Compensating a mixed Mg–Al cap on HfO₂/SiO₂

Definitions

I call Mg former 1 and Al former 2. Both occupy the same kind of site at the HfO₂/SiO₂ interface, with areal density Nₛ. The areal densities of occupied sites are N₁ and N₂. A shift is the flat-band voltage with the formers present minus the flat-band voltage without them, at fixed gate metal and substrate.

D₁ and D₂ are the shifts when one former alone fills every site. I assume D₁ = −0.3 V for Mg and D₂ = +0.2 V for Al. These are model parameters, and so every voltage and composition below belongs to the model.

Two fractions need separate names:

x = N₂/(N₁ + N₂), the Al fraction of the occupied interface sites;
y = the Al fraction of the Mg and Al ions deposited in the cap.

The formers act additively: each occupied site contributes Dᵢ/Nₛ per unit areal density, whatever its neighbours are. Ions still in the cap or inside the HfO₂ contribute no shift.

First attempt (WRONG: it ends in a wrong cap composition)

W1. With coverage θ = (N₁ + N₂)/Nₛ, additivity gives

ΔV = θ[(1 − x)D₁ + xD₂].

W2. For θ > 0 the net shift vanishes when (1 − x)D₁ + xD₂ = 0, hence

x₀ = D₁/(D₁ − D₂).

Since D₁ and D₂ have opposite signs, x₀ lies between 0 and 1. Here x₀ = 0.600.

W3. The interface ions come from the cap, so the interface has the composition of the cap: y = x.

W4. I should therefore deposit a cap with Al fraction y = 0.600. (Wrong answer.)

The symptom

The answer in W4 contains no diffusivity and no anneal time. I test it on an extreme case: Mg diffuses through the HfO₂ and Al does not move at all. No Al then reaches the interface, so N₂ = 0. Some Mg does reach it, so N₁ > 0. The net shift is N₁D₁/Nₛ, which is negative. W4 still promises zero.

With the transport model and the parameters set out below, but with Al immobile, the cap of W4 would give a shift of −60.4 mV. A compensated stack can't have that shift, so one of the four lines is false.

The faulty line

W1 and W2 speak of occupied interface sites and follow from additivity. The faulty line is W3. That the cap supplies the ions fixes where they come from, but it doesn't fix what share of each species has arrived.

Let fᵢ be the fraction of the deposited ions of species i that has reached the interface by the end of the anneal. If S is the total deposited dose of Mg and Al per area, then

N₁ = S(1 − y)f₁,  N₂ = Syf₂,

x = yf₂/[(1 − y)f₁ + yf₂].

For a mixed cap, 0 < y < 1, and nonzero f₁ and f₂, this equals y if and only if f₁ = f₂. W3 had silently set the two arrival fractions equal.

Mended derivation

Step 1: zero shift in terms of the cap.

I insert N₁ and N₂ into the additive shift:

ΔV = (S/Nₛ)[(1 − y)f₁D₁ + yf₂D₂].

Setting the bracket to zero gives

y₀ = f₁D₁/(f₁D₁ − f₂D₂).

This has the form of W2, with each full-coverage shift weighted by its arrival fraction. In terms of odds,

y₀/(1 − y₀) = (f₁/f₂) · x₀/(1 − x₀).

If Al arrives less completely than Mg (f₂ < f₁), the Al-to-Mg ratio in the cap, y₀/(1 − y₀), must therefore be larger than x₀/(1 − x₀) by the factor f₁/f₂.

Step 2: the arrival fractions.

I need a transport model for fᵢ. Its premises are:

– the cap is a thin sheet at z = 0, on top of HfO₂ of thickness L, and no ions escape upwards;
– each species diffuses independently with a constant diffusivity Kᵢ;
– the interface at z = L traps every arriving ion irreversibly, whatever the coverage;
– the dose satisfies S < Nₛ, so free sites remain throughout.

Per unit dose, the concentration c(z, t) of one species obeys

∂c/∂t = K ∂²c/∂z²,

with ∂c/∂z = 0 at z = 0 and c = 0 at z = L. The modes that satisfy both boundary conditions are cos(kₙz), with

kₙ = (2n + 1)π/(2L), n = 0, 1, 2, …

Each mode decays as exp(−Kkₙ²t). The initial unit sheet at z = 0 has projection 1 on every mode, because cos 0 = 1. The integral of cos²(kₙz) over the film is L/2. Every coefficient is therefore 2/L, and for t > 0

c(z, t) = (2/L) Σₙ cos(kₙz) exp(−Kkₙ²t).

What has not arrived is still in the film. I integrate c from 0 to L, using sin(kₙL) = (−1)ⁿ, and subtract the result from 1:

f(τ) = 1 − (4/π) Σₙ [(−1)ⁿ/(2n + 1)] exp[−(2n + 1)²π²τ/4],

τ = Kt/L².

Trapped ions are not released, so f grows with τ. At equal time and thickness the faster species has the larger arrival fraction.

Step 3: an independent check of f.

The same problem can be solved with image sources at z = 2mL, where m runs over all integers and the signs alternate:

c(z, t) = (πKt)^(−1/2) Σₘ (−1)ᵐ exp[−(z − 2mL)²/(4Kt)].

The sum is even in z, so its slope vanishes at z = 0. At z = L the terms m and 1 − m cancel in pairs. Integrating this form numerically over the film reproduces the arrival fractions from the mode series for both species, so the factor 4/π and the alternating signs stand.

Numbers for the Mg–Al cap

The conditions are an HfO₂ thickness L = 2 nm and an anneal time t = 10 s. I assume diffusivities K₁ = 2 × 10⁻¹⁵ cm²/s for Mg and K₂ = 8 × 10⁻¹⁶ cm²/s for Al, and a site density Nₛ = 10¹⁵ cm⁻². The deposited dose is S = 8 × 10¹⁴ cm⁻², below the site density as required.

The reduced times are τ₁ = 0.500 and τ₂ = 0.200. The arrival fractions follow:

Mg: f₁ = 0.629
Al: f₂ = 0.228

Their ratio is f₁/f₂ = 2.76. The compensating cap therefore has

y₀ = 0.806.

I check this by counting ions. At the end of the anneal this cap has put N₁ = 9.78 × 10¹³ cm⁻² of Mg and N₂ = 1.47 × 10¹⁴ cm⁻² of Al on the interface. Mg contributes −29.3 mV and Al contributes +29.3 mV, so the sum is zero. The Al fraction at the interface is N₂/(N₁ + N₂) = 0.600, which is x₀. The compensation condition of W2 survives, but it belongs to the interface and not to the cap.

Size of the error

The wrong cap has an Al fraction of 0.600 where 0.806 is needed. It is short of Al by 0.206 in the fraction.

After the anneal, its interface has an Al fraction of 0.352 instead of 0.600. To get the voltage error I put y = x₀ into the shift of Step 1. With 1 − x₀ = −D₂/(D₁ − D₂),

ΔV(wrong cap) = (S/Nₛ) · D₁D₂(f₂ − f₁)/(D₁ − D₂) = −38.5 mV.

The sign is that of D₁ because Mg arrives more completely. I had aimed at zero and would have kept a net Mg shift.

The two errors are linked. The shift is linear in y and vanishes at y₀, so

ΔV = g(y − y₀),  g = (S/Nₛ)(f₂D₂ − f₁D₁).

Here g amounts to 1.87 mV per hundredth of Al fraction in the cap. Multiplying g by x₀ − y₀ returns the voltage error above.

What the anneal time does

Since f₁ and f₂ depend on time, so does the cap composition that compensates. I repeat the calculation with all other parameters held fixed. The last entry in each line is the shift left by the wrong cap, y = x₀.

t = 5 s: f₁ = 0.315, f₂ = 0.0507, y₀ = 0.903, shift −25.3 mV
t = 10 s: f₁ = 0.629, f₂ = 0.228, y₀ = 0.806, shift −38.5 mV
t = 20 s: f₁ = 0.892, f₂ = 0.526, y₀ = 0.718, shift −35.2 mV
t = 40 s: f₁ = 0.991, f₂ = 0.823, y₀ = 0.644, shift −16.1 mV

Over these four times the required Al fraction falls towards x₀. The limit follows from the series: as t → ∞ every exponential vanishes, both arrival fractions tend to 1, and y₀ → x₀. Within this model W3 becomes true when the whole cap has been transferred. It is also true at every t > 0 if K₁ = K₂, because then f₁ = f₂.

The anneal time t runs along the horizontal axis of the plot, and the curve gives the compensating Al fraction y₀ at fixed L = 2 nm, K₁ = 2 × 10⁻¹⁵ cm²/s, K₂ = 8 × 10⁻¹⁶ cm²/s, D₁ = −0.3 V and D₂ = +0.2 V. It falls towards the horizontal line at x₀ = 0.600, the composition that W4 prescribed for every anneal. The gap between curve and line is the Al fraction missing from the wrong cap, and it is widest for short anneals.

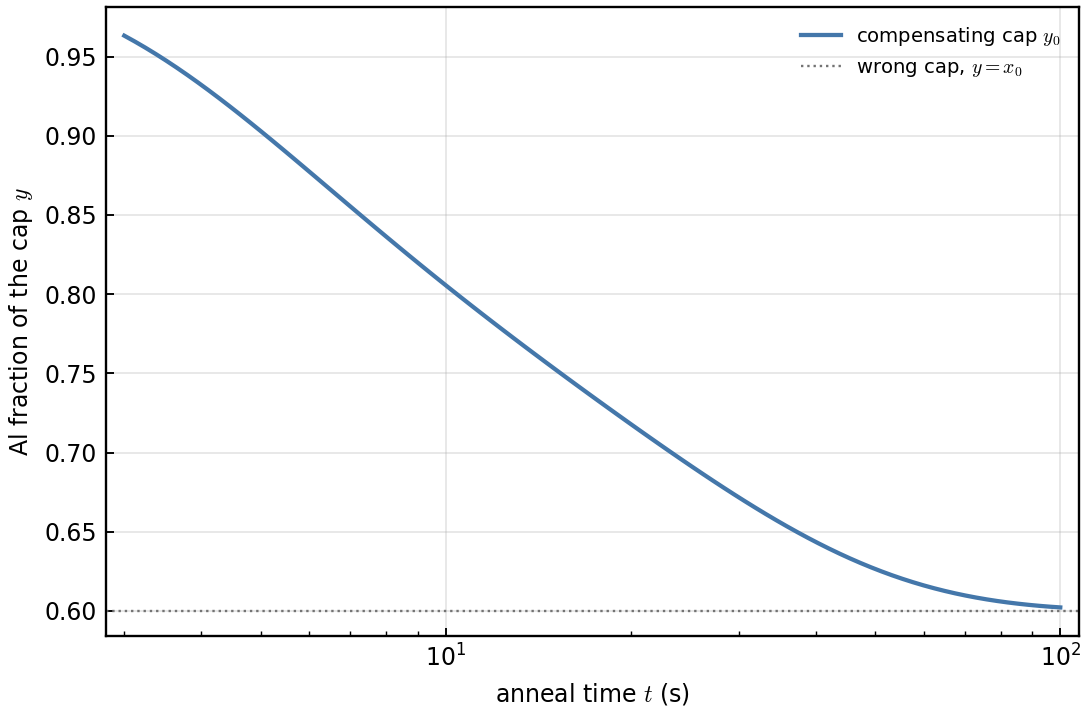

The corrected cap is tied to its anneal as well. If I deposit y = 0.806, chosen for 10 s, and anneal for 20 s instead, the shift is +26.1 mV. The late Al has then overcompensated the Mg.

So I specify the composition in two steps: first x₀ = D₁/(D₁ − D₂) for the occupied sites, then y₀ from x₀ and the arrival ratio f₁/f₂ of the chosen anneal.